\section*{Checkpoint interval for silent errors}

\subsection*{Result}
A long computation is divided into segments of work time $\tau$, treated as continuous. Silent errors strike the work as a Poisson process of rate $\lambda$. Each segment ends with a verification of duration $V$ that detects every error. A pass is followed by a checkpoint of duration $C$, a failure by a recovery of duration $R$ and a repetition. Verification, checkpoint and recovery are error-free.

Let $E$ be the mean time to complete a segment, $H=E/\tau-1$ the overhead, and $K=C+V$. To first order in $s=\sqrt{\lambda K}\ll1$, at fixed $\rho=(V+R)/K$, the optimum is
\begin{equation}\label{eq:result}
\tau_*=\sqrt{K/\lambda},\qquad H_*=2\sqrt{\lambda K}.
\end{equation}

\subsection*{A wrong attempt}
The following argument is wrong. An error hits a segment with probability about $\lambda\tau$, on average at its midpoint. As in Young's formula, charge half a segment per error:
\begin{equation}\label{eq:fault}
H_{\mathrm w}=\frac{K}{\tau}+\frac{1}{\tau}\,(\lambda\tau)\,\frac{\tau}{2}\qquad\text{(wrong)}.
\end{equation}
Setting the derivative to zero gives
\begin{equation}\label{eq:wrong}
\tau_{\mathrm w}=\sqrt{2K/\lambda},\qquad H_{\mathrm w}(\tau_{\mathrm w})=\sqrt{2\lambda K}\qquad\text{(wrong)}.
\end{equation}

\subsection*{Symptom}
Equation~\eqref{eq:fault} allows $\lambda\tau^2/2$ of repeated work per segment. But a repetition lasts $\tau$, and at least one occurs with probability $1-e^{-\lambda\tau}$. The mean repeated work is therefore at least
\begin{equation}\label{eq:bound}
\tau\,(1-e^{-\lambda\tau})>\lambda\tau^2\left(1-\frac{\lambda\tau}{2}\right)\ge\frac{\lambda\tau^2}{2},\qquad 0<\lambda\tau\le1.
\end{equation}
The allowance lies below a lower bound.

\subsection*{Faulty line}
The fault is the factor $\tau/2$ in \eqref{eq:fault}, which presumes that an error halts the computation at once. A silent error lets it run on to the verification, so the whole segment is lost wherever the error falls.

\subsection*{Mended derivation}
An attempt passes with probability $p=e^{-\lambda\tau}$, and a failure restarts the segment:
\begin{equation}
E=\tau+V+pC+(1-p)(R+E).
\end{equation}
Solving for $E$ gives
\begin{equation}\label{eq:full}
H=\frac{K}{\tau}+(e^{\lambda\tau}-1)\left(1+\frac{V+R}{\tau}\right).
\end{equation}
With $x=\tau\sqrt{\lambda/K}$, so that $\lambda\tau=sx$ and $K/\tau=s/x$,
\begin{equation}\label{eq:series}
H=s\left(x+\frac1x\right)+s^2\left(\rho+\frac{x^2}{2}\right)+O(s^3).
\end{equation}
Since $e^{\lambda\tau}-1\ge\lambda\tau$, equation~\eqref{eq:full} gives $H\ge s(x+1/x)\ge2s$ for every $x>0$, while $x=1$ gives $2s+O(s^2)$. The minimizing $x$ thus tends to $1$ as $s\to0$, which proves \eqref{eq:result}.

\subsection*{Size of the error}
The wrong interval is too long by a factor $\sqrt2$. By \eqref{eq:series}, its first-order overhead is $3s/\sqrt2$: this is $3/2$ times the claim in \eqref{eq:wrong} and 6.1\% above $H_*$.

Consider an $n\times n$ product $P=AB$, accumulated by updates $a_kb_k^{\mathsf T}$ from the columns of $A$ and rows of $B$. A checksum vector $z$ accumulates $a_k(b_k^{\mathsf T}u)$, where $u$ is the vector of ones. Verification compares $Pu$ with $z$ and is assumed to reveal every error.

Assume a model machine with $n$ = 200000, $1/\lambda$ = 10000 s and $R=C$. The assumed times per entry of $P$ are 2 ps for an update, checksum included, 0.1 ns for verification and 0.4 ns for a checkpoint. Then $V$ = 4.0 s and $C$ = 16 s.

\begin{center}
\begin{tabular}{lcc}
 & Wrong interval & Mended interval\\
\hline
$\tau$ (s) & 632 & 447\\
Updates per segment & 7906 & 5590\\
Claimed overhead (\%) & 6.32 & 8.94\\
First-order overhead (\%) & 9.49 & 8.94\\
Overhead from \eqref{eq:full} (\%) & 9.90 & 9.25
\end{tabular}
\end{center}

At $\tau_{\mathrm w}$ the wrong attempt allows 20 s of repeated work per segment, whereas \eqref{eq:bound} requires at least 38.8 s. By \eqref{eq:full}, the wrong interval raises the overhead of the model multiplication by a factor 1.07, to 1.56 times the value claimed.

How much does the overhead depend on the choice of interval? The plot shows the full result \eqref{eq:full}, its first-order form $K/\tau+\lambda\tau$ and the wrong attempt \eqref{eq:fault} against $\tau$ for the model machine, with $1/\lambda$ = 10000 s, $V$ = 4.0 s and $R=C$ = 16 s. The minimum is shallow, so moving from $\tau_*$ = 447 s to $\tau_{\mathrm w}$ = 632 s raises $H$ only from 9.25\% to 9.90\%, but no interval reaches the claimed 6.32\%.

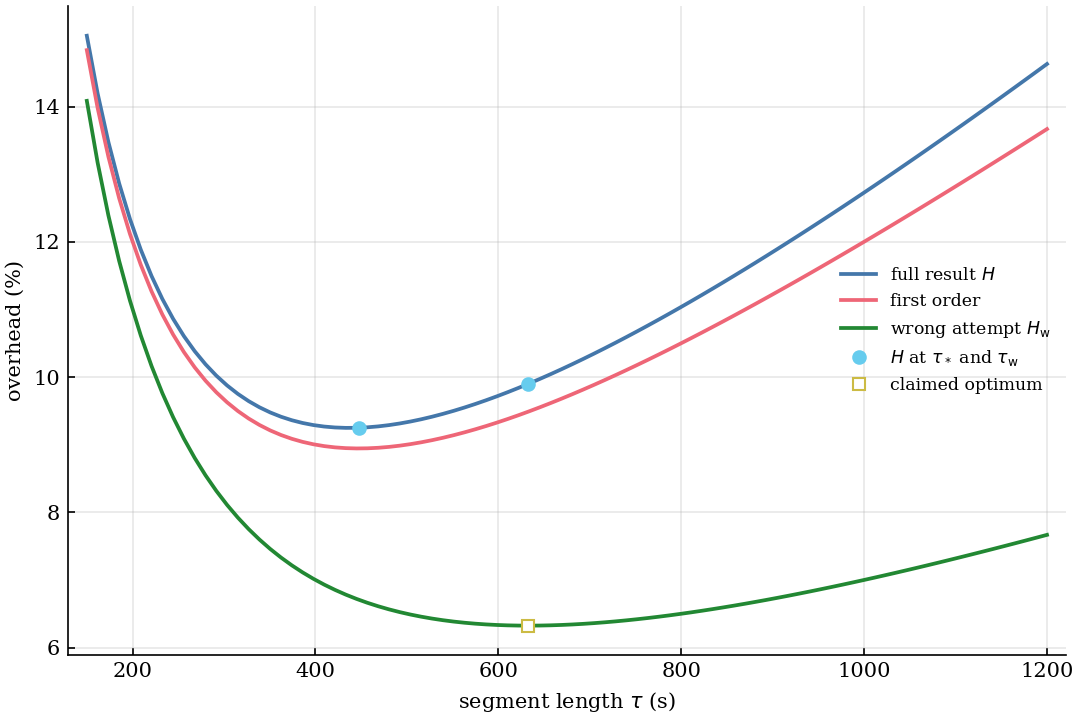

